# Does gas expansion spoil the mean-concentration estimate of a CVD rate constant?

I deposit SiO₂ from TEOS in an isothermal plug-flow tube and treat the rate as half order in TEOS. The conversion is 15 percent. To get the rate constant I divide the average deposition rate by $\bar C^{\,n}$, where $\bar C$ is the mean of the inlet concentration $C_0$ and the outlet concentration $C_0(1-X)$.

For constant volumetric flow, the inferred constant should be low by the fraction $n(n+1)X^2/24$ to leading order, against $nX/2$ if I use $C_0$ alone. But I take the overall reaction to be

$$\mathrm{Si(OC_2H_5)_4 \to SiO_2(s) + 4\,C_2H_4 + 2\,H_2O},$$

which turns one gas molecule into six. Does the small quadratic error survive?

## Answer

No. If the outlet concentration is still taken as $C_0(1-X)$, expansion adds an error that is **linear** in $X$: the inferred constant is low by a further $n\varepsilon X/2$, where $\varepsilon$ is the fractional increase in volumetric flow at full conversion. Using the true outlet concentration makes the error quadratic again.

### Where constant flow enters

Take an ideal gas at uniform temperature and pressure, with no radial concentration differences. Let the rate per wall area be $kC^n$, with $k$ uniform and unaffected by products or carrier gas. With TEOS feed rate $F_0$ and local conversion $x$, the balance over wall area $A$ is

$$F_0\,dx = kC^n\,dA .$$

This balance holds with or without expansion. The assumption enters when $C$ is written in terms of $x$. The TEOS flow is $F_0(1-x)$, and dividing it by a constant volumetric flow gives $C=C_0(1-x)$. Integrating over the total wall area $A_t$ then gives

$$k=\frac{F_0X}{A_tC_0^n}\,J_0,\qquad J_0=\frac1X\int_0^X(1-x)^{-n}dx = 1+\frac{nX}{2}+\frac{n(n+1)X^2}{6}+\dots$$

The inlet estimate is $k_\text{in}=F_0X/(A_tC_0^n)$, so $k_\text{in}/k=1/J_0=1-nX/2+\dots$

The mean-concentration estimate is $k_\text{m}=k_\text{in}(1-X/2)^{-n}$, and

$$(1-X/2)^{-n}=1+\frac{nX}{2}+\frac{n(n+1)X^2}{8}+\dots$$

The linear terms cancel in the quotient, leaving

$$\frac{k_\text{m}}{k}=1-\frac{n(n+1)}{24}X^2+\dots$$

### Dropping the assumption

Each TEOS molecule consumed adds five gas molecules net. For a TEOS mole fraction $y_0$ in the feed, the volumetric flow grows by the factor $1+\varepsilon x$, with $\varepsilon=5y_0$. Hence

$$C=C_0\frac{1-x}{1+\varepsilon x},$$

and $J_0$ is replaced by

$$J_\varepsilon=\frac1X\int_0^X\left(\frac{1+\varepsilon x}{1-x}\right)^n dx = 1+\frac{n(1+\varepsilon)X}{2}+\dots$$

Your estimate still contains $(1-X/2)^{-n}$, whose linear term is $nX/2$. The cancellation is now incomplete:

$$\boxed{\frac{k_\text{m}}{k}=1-\frac{n\varepsilon X}{2}+O(X^2)}$$

The inlet estimate acquires the same extra term, so its total leading error becomes $n(1+\varepsilon)X/2$.

### Size at your conversion

You don't give the feed composition, so I use an assumed TEOS mole fraction of 10 percent in an inert carrier. That makes $\varepsilon=5y_0$ equal to 0.50. With $n=1/2$:

| Quantity | Amount by which the estimate is low |
|---|---:|
| Quadratic term at constant flow, $n(n+1)X^2/24$ | 0.0703 % |
| Added expansion term, $n\varepsilon X/2$ | 1.88 % |
| Full error of $k_\text{m}$ with expansion, from the integral | 1.92 % |

In this model the expansion term is 27 times the quadratic term. The two are equal when $\varepsilon=(n+1)X/12$, or $y_0=(n+1)X/60$. At your order and conversion, that is a TEOS mole fraction of 0.375 percent. Above it, the expansion term is the larger of the two.

### Restoring the quadratic error

Use the outlet concentration that includes expansion:

$$C_\text{out}=C_0\frac{1-X}{1+\varepsilon X},\qquad \bar C=\frac{C_0+C_\text{out}}2 .$$

Write $a=1+\varepsilon$. To second order,

$$\left(\frac{\bar C}{C_0}\right)^{-n}=1+\frac{naX}{2}+\left[\frac{n(n+1)a^2}{8}-\frac{na\varepsilon}{2}\right]X^2+\dots,$$

$$J_\varepsilon=1+\frac{naX}{2}+\left[\frac{n(n+1)a^2}{6}-\frac{na\varepsilon}{3}\right]X^2+\dots$$

The linear terms cancel once more, and the new estimate $k_\text{m}'$ obeys

$$\frac{k_\text{m}'}{k}=1-\frac{na\,[(n+1)a+4\varepsilon]}{24}X^2+\dots$$

Setting $\varepsilon=0$ recovers $n(n+1)X^2/24$. For the assumed feed, the full integral gives an estimate that is low by 0.313 %, compared with 1.92 % when expansion is left out of the outlet concentration.

The error climbs almost in a straight line from the origin when expansion is left out of the outlet concentration, but starts out flat when the true outlet concentration is used, as it does at constant flow. The curves show the full error of the mean-concentration estimate against conversion for $n=1/2$, with a feed of 10 percent TEOS in the two expansion cases.

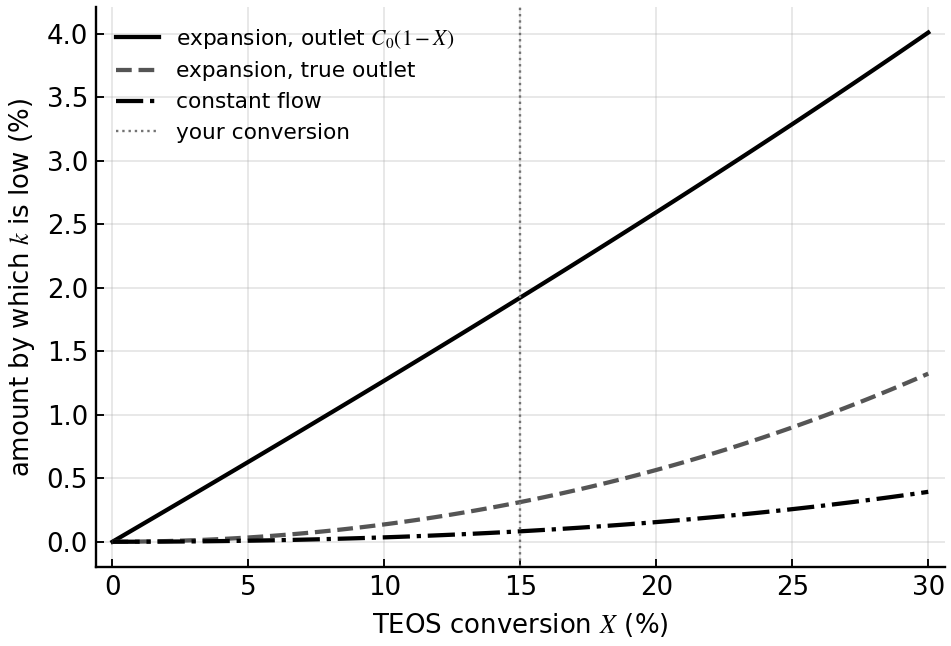

